Response of trapped interface water to changes in a hydrophilic bond

Question

Two oxidised silicon wafers are bonded face to face, and water is trapped at the interface. Each oxide has thickness L = 20 nm. The model system has an assumed reservoir length H = 1000 nm and an assumed water diffusivity D = 10⁻¹⁴ cm²/s in the oxide. How does the slowest decay rate k of the trapped water respond to each of these changes, made one at a time?

(a) Both oxides are made twice as thick.
(b) One oxide is replaced by an impermeable film, while the interface stores the same total water at a given C(0).
(c) The oxide takes up three times the water concentration at a given amount of interface water.
(d) The initial water content is doubled everywhere.
(e) Both oxides are made 100 times as thick.

Predict sign and size by reasoning first, then calculate.

Model and result

Let x run from the bonded interface, x = 0, to the silicon, x = L. C(x,t) is the water concentration in one oxide. The two sides are alike in structure and initial content, so each oxide drains half of the interface water. This half, per unit area, is H C(0,t), with H constant. D and L are constant, the silicon consumes arriving water at once, and there is no other sink. Then

∂C/∂t = D ∂²C/∂x²,  C(L,t) = 0,  H ∂C(0,t)/∂t = D ∂C/∂x at x = 0.

The last condition states that the reservoir loses what diffuses into the oxide.

Insert C = φ(x) exp(−kt). This gives Dφ″ = −kφ, φ(L) = 0 and Dφ′(0) = −kHφ(0). Multiplying the first equation by φ* and integrating by parts yields

k [H|φ(0)|² + ∫|φ|² dx] = D ∫|φ′|² dx,

with both integrals from 0 to L. Hence k is real and positive. With β = L√(k/D), the solution that vanishes at the silicon is φ = sin[β(1 − x/L)], up to a constant factor. The interface condition becomes

(Dβ/L) cos β = (HDβ²/L²) sin β.

Here cos β cannot be zero, since sin β would then have to vanish too. Division gives

β tan β = L/H,  k = Dβ²/L².

Between 0 and π/2 the left side rises from 0 without bound. This interval therefore contains one root, which is the smallest positive root and gives the slowest decay.

Prediction by reasoning

Replacing one factor β in k by L/(H tan β) gives an equivalent form:

k = (D/HL) g,  g = β/tan β.

The derivative of g is (sin 2β − 2β)/(2 sin²β), which is negative for 0 < β < π/2. So g falls from 1 towards 0 as β grows, and β grows with L/H. For H much larger than L, g tends to 1 and k tends to D/(HL). In this limit the reservoir holds HC(0) and drains through a linear profile with flux DC(0)/L.

(a) D/(HL) halves. L/H rises, so g falls. The rate drops to slightly less than half. The quarter expected from a fixed β does not appear, because β² nearly doubles.

(b) The remaining oxide must drain the whole interface content, 2HC(0). In the result H is replaced by 2H. D/(HL) halves and g rises, so the rate drops to slightly more than half.

(c) At equal interface water C(0) is tripled, so H becomes H/3. D/(HL) triples and g falls. The rate rises by slightly less than a factor of 3.

(d) The equations are linear, and neither D, H nor L has changed. All concentrations double at every time, and k stays the same.

(e) D/(HL) falls by a factor of 100, and g falls as well, so k drops by more than 100. On the other hand k = Dβ²/L² and β rises, so k drops by less than 100². The reservoir is no longer large compared with the oxide: L/H is now 2.

Calculation

For the original bond, L/H = 0.0200. The root is β = 0.1410, which gives g = 0.9934, k = 4.97 × 10⁻⁵ s⁻¹ and a decay time 1/k = 2.01 × 10⁴ s. Solving β tan β = L/H again for each change gives:

(a) β = 0.1987; new rate / old rate = 0.4967
(b) β = 0.09983; new rate / old rate = 0.5017
(c) β = 0.2425; new rate / old rate = 2.961
(d) β = 0.1410; new rate / old rate = 1
(e) β = 1.077; new rate / old rate = 0.00584

As predicted, the ratio lies below 1/2 in (a), above 1/2 in (b) and below 3 in (c), and the rate is unchanged in (d). In (e) the rate falls by a factor of 171, between the two bounds. Doubling the oxide thickness thus slightly more than doubles the decay time, and the change in (e) also lengthens it by more than the ratio of thicknesses.

The full decay rate k is compared with its two limits, D/(HL) for L much smaller than H and π²D/(4L²), where β tends to π/2, for L much larger than H. The oxide thickness L varies, while H = 1000 nm and D = 10⁻¹⁴ cm²/s are held fixed. At the original thickness of 20 nm the full result almost coincides with the first limit, whereas at the 2000 nm of (e) it lies clearly below both.

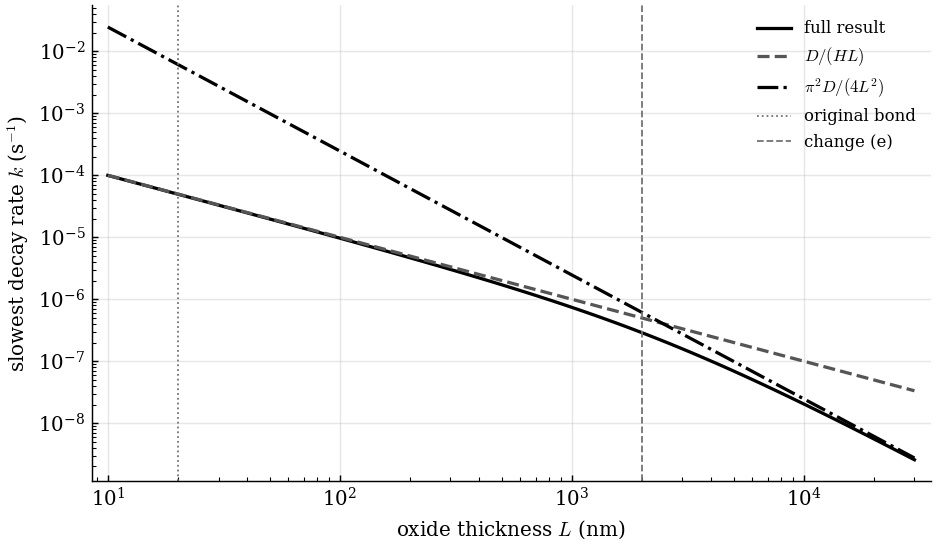

